Error multiplication in a one-tap decision-feedback equaliser

A decision-feedback equaliser subtracts the echo of the previous bit from the present sample, and it computes that echo from its own decision. A correct decision removes the echo. A wrong decision has the wrong sign, so the subtraction doubles the echo, and the next bit is decided with a shifted signal. The derivation below finds the resulting error rate p₀/(1 + p₀ − p₁), where p₀ and p₁ are the error probabilities after a correct and after a wrong decision.

1. Premises and conventions

The receiver takes one sample per bit. The bit with index k is written aₖ and takes the values +1 and −1. The sample is

yₖ = h aₖ + b h aₖ₋₁ + nₖ.

Here h > 0 is the main cursor, the amplitude that the present bit contributes to its own sample. The product b h is the first postcursor, the amplitude that the previous bit contributes through a reflection arriving one bit period late. The ratio b is real and may have either sign. The following premises hold throughout.

(a) The bits are independent of each other, and each is +1 or −1 with probability 1/2.
(b) The noise values nₖ are Gaussian with mean zero and standard deviation σ > 0. They are independent of each other and of the bits.
(c) All other cursors are zero.
(d) The feedback tap equals b h and has settled when the sample is decided.
(e) The decision threshold is zero.

The decision on bit k is written dₖ. The equaliser forms

zₖ = yₖ − b h dₖ₋₁

and sets dₖ = +1 for zₖ > 0 and dₖ = −1 for zₖ < 0. The case zₖ = 0 has probability zero because the noise has a continuous distribution.

The Gaussian tail function is

Q(x) = (1/√(2π)) ∫ from x to ∞ of exp(−t²/2) dt = (1/2) erfc(x/√2).

It gives the probability that a Gaussian variable of mean zero and standard deviation σ exceeds xσ. By symmetry it is also the probability that this variable lies below −xσ.

2. The signal after feedback

Let the error indicator eₖ be 1 if dₖ differs from aₖ, and 0 if they agree. Both quantities are +1 or −1, so

dₖ₋₁ = aₖ₋₁ (1 − 2eₖ₋₁).

Indeed, eₖ₋₁ = 0 gives dₖ₋₁ = aₖ₋₁, and eₖ₋₁ = 1 gives dₖ₋₁ = −aₖ₋₁. Inserting this into zₖ gives

zₖ = h aₖ + b h aₖ₋₁ − b h aₖ₋₁ (1 − 2eₖ₋₁) + nₖ
= h aₖ + 2b h aₖ₋₁ eₖ₋₁ + nₖ.

After a correct decision the postcursor is gone. After a wrong one it is present with twice its original amplitude.

A decision is wrong when zₖ and aₖ have opposite signs, that is, when aₖzₖ < 0. Multiplying the last equation by aₖ and using aₖ² = 1 gives

aₖzₖ = h + 2b h sₖ eₖ₋₁ + mₖ,

with sₖ = aₖaₖ₋₁ and mₖ = aₖnₖ. The sign sₖ is +1 if the two bits are equal and −1 if they differ.

3. The two conditional error probabilities

Take the whole history up to bit k − 1 as known: all earlier bits, noise values and decisions. The new bit aₖ is independent of this history and has equally likely signs. Therefore sₖ is +1 or −1 with probability 1/2 each, whatever the value of aₖ₋₁.

The noise nₖ is independent of the history and of aₖ. Its distribution is symmetric, so multiplication by aₖ = +1 or aₖ = −1 leaves the distribution unchanged. Hence mₖ is Gaussian with mean zero and standard deviation σ, and it is independent of sₖ and of the history.

Case 1: the previous decision was correct. With eₖ₋₁ = 0, an error requires h + mₖ < 0, or mₖ < −h. Its probability is

p₀ = Q(h/σ).

Case 2: the previous decision was wrong. With eₖ₋₁ = 1, an error requires mₖ < −(1 + 2b sₖ)h. For a given sign sₖ this has probability Q((1 + 2b sₖ)h/σ). The formula also holds for a negative argument, where Q exceeds 1/2. Averaging over the two equally likely signs gives

p₁ = [Q((1 − 2b)h/σ) + Q((1 + 2b)h/σ)]/2.

Replacing b by −b exchanges the two terms. The polarity of the reflection therefore has no influence on p₁, and b ≥ 0 may be taken in the next step.

4. Bounds on p₁

Write r = h/σ. The derivative of Q(x) is −exp(−x²/2)/√(2π). Differentiating p₁ with respect to b at fixed r gives

dp₁/db = (r/√(2π)) {exp[−(1 − 2b)²r²/2] − exp[−(1 + 2b)²r²/2]}.

Both exponents contain −(1 + 4b²)r²/2. The remaining parts are +2b r² and −2b r², so

dp₁/db = r √(2/π) exp[−(1 + 4b²)r²/2] sinh(2b r²).

This is positive for b > 0, so p₁ rises with b. At b = 0 both tails are Q(r), and p₁ = p₀. As b → ∞, the first tail tends to 1 and the second to 0, so p₁ → 1/2. Hence, for every finite b of either sign,

p₀ ≤ p₁ < 1/2.

The difference ρ = p₁ − p₀ thus satisfies 0 ≤ ρ < 1/2.

5. From conditional probabilities to the error rate

Section 3 showed that, once the whole history is known, the probability of an error at bit k depends on that history through eₖ₋₁ alone. The error indicators therefore form a two-state Markov chain with these transition probabilities:

correct → wrong: p₀
correct → correct: 1 − p₀
wrong → wrong: p₁
wrong → correct: 1 − p₁

Let Pₖ be the probability that eₖ = 1. An error at bit k follows either a correct or a wrong decision, and these two events exclude each other. The law of total probability gives

Pₖ = p₀(1 − Pₖ₋₁) + p₁Pₖ₋₁ = p₀ + ρPₖ₋₁.

A stationary value P has to reproduce itself:

P = p₀ + ρP.

Collecting P gives P(1 − ρ) = p₀, and hence

P = p₀/(1 + p₀ − p₁).

To show that the chain reaches this value, subtract the stationary equation from the recursion:

Pₖ − P = ρ(Pₖ₋₁ − P).

Repeated use from bit 0 onwards gives

Pₖ − P = ρᵏ(P₀ − P),

where P₀ is the error probability of the starting decision. Since 0 ≤ ρ < 1/2, the right side tends to zero for every starting value. The expected fraction of wrong bits in the first N bits is the average of the Pₖ. The average of a convergent sequence has the same limit as the sequence, so this fraction tends to P as N → ∞. This identifies P as the error rate.

6. The multiplication factor

With correct feedback at every bit the error rate would be p₀. The factor by which wrong feedback raises it is

M = P/p₀ = 1/(1 + p₀ − p₁) = 1/(1 − ρ).

The bounds on ρ give

1 ≤ M < 2.

Under the stated premises, error propagation in a one-tap equaliser less than doubles the error rate.

The limit of small noise, r → ∞ at fixed b, separates three cases. In each of them p₀ → 0 and the tail with argument (1 + 2|b|)r vanishes. The other tail has argument (1 − 2|b|)r and decides the result.

|b| < 1/2: the argument tends to +∞, so p₁ → 0 and M → 1.
|b| = 1/2: the argument is 0 and the tail is 1/2, so p₁ → 1/4 and M → 4/3.
|b| > 1/2: the argument tends to −∞ and the tail tends to 1, so p₁ → 1/2 and M → 2.

The boundary |b| = 1/2 has a direct meaning. After a wrong decision the signal part of aₖzₖ is (1 + 2b)h or (1 − 2b)h. For |b| > 1/2 one of these is negative, and one of the two equally likely bit patterns then produces a new error even without noise.

The rise of M from 1 towards 2 becomes steeper around b = 1/2 as h/σ grows. The curves show M against b ≥ 0 at fixed h/σ = 3, 6 and 12, and at b = 1/2 all three lie close to the limiting value 4/3.

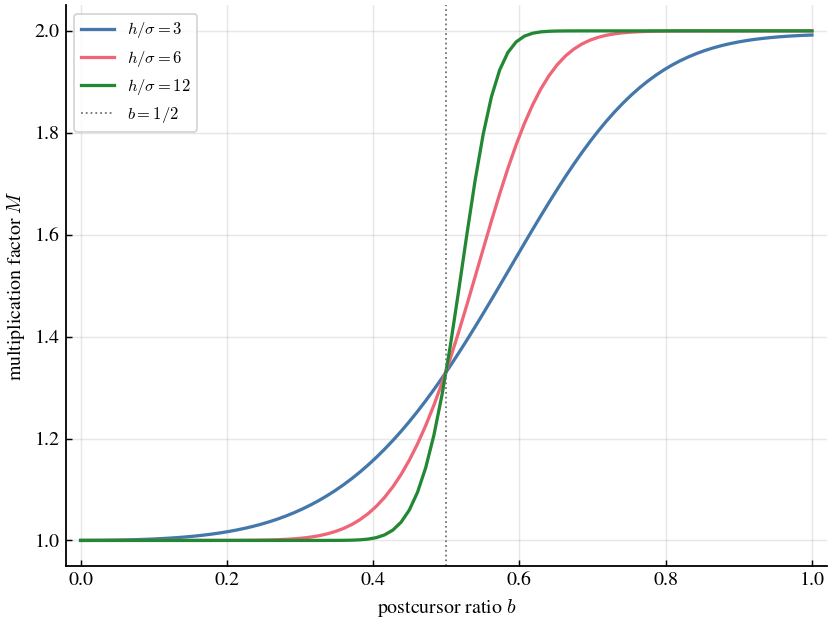

7. Bursts

Call an unbroken run of wrong decisions a burst. Once a burst has begun, it reaches length n or more if n − 1 further errors follow, which has probability p₁ⁿ⁻¹. The mean of a positive integer variable is the sum over n ≥ 1 of the probabilities that it reaches n. The mean burst length is therefore the geometric series

1 + p₁ + p₁² + … = 1/(1 − p₁).

A burst begins when a correct decision is followed by a wrong one. In the stationary state this happens with probability (1 − P)p₀ per bit. From the formula for P,

1 − P = (1 − p₁)/(1 + p₀ − p₁).

The product of burst starts per bit and mean burst length is then

(1 − P)p₀/(1 − p₁) = p₀/(1 + p₀ − p₁) = P.

Counting bursts thus gives the same error rate as the Markov recursion.

The probability that two given adjacent bits are both wrong is P p₁. If errors with the same rate P were independent, it would be P². The ratio of the two is p₁/P, which measures how strongly the feedback groups errors.

8. Comparison without the equaliser

Without feedback the decision uses yₖ. Multiplication by aₖ gives

aₖyₖ = h + b h sₖ + mₖ.

The postcursor now appears with its single amplitude, but at every bit. Averaging over the sign sₖ as in section 3 gives the error rate

pᵤ = [Q((1 − b)h/σ) + Q((1 + b)h/σ)]/2.

This provides the reference for the benefit of the tap: the equaliser replaces pᵤ by P, with error propagation included in P.

9. Numerical illustration: a DDR5 receiver with a reflected first postcursor

Consider a model DDR5 data lane running at 6.4 × 10⁹ bits per second. The bit period is 156 ps, and the reflection arrives one such period after the main signal. The assumed main cursor is h = 60 mV, the assumed noise is σ = 10 mV, and the assumed postcursor ratio is b = 0.4. The results below belong to this model.

Step 1. The signal-to-noise ratio in amplitude is h/σ = 6. After a correct decision the error probability is

p₀ = Q(h/σ) = 9.87 × 10⁻¹⁰.

Step 2. After a wrong decision the signal part of aₖzₖ is 12 mV for one sign of sₖ and 108 mV for the other. The two tails are

Q((1 − 2b)h/σ) = 0.115,
Q((1 + 2b)h/σ) = 1.72 × 10⁻²⁷.

Half their sum is p₁ = 0.0575.

Step 3. The multiplication factor and the error rate are

M = 1/(1 + p₀ − p₁) = 1.061,
P = M p₀ = 1.05 × 10⁻⁹.

Wrong feedback raises the error rate by 6.10 percent. The lane makes on average 6.70 bit errors per second, in bursts of mean length 1.061 bits.

Step 4. Without the tap the same lane would have the error rate pᵤ = 7.96 × 10⁻⁵. The equaliser lowers the rate by a factor pᵤ/P = 7.60 × 10⁴, with error propagation included.

Step 5. The grouping of errors is much stronger than the change in their average rate. Two given adjacent bits are both wrong with probability P p₁ = 6.02 × 10⁻¹¹, whereas independent errors at the same rate would give P² = 1.10 × 10⁻¹⁸. The ratio is p₁/P = 5.50 × 10⁷. In this model a calculation of adjacent double errors therefore has to use p₁ for the second error, although P differs from p₀ by a factor of 1.061.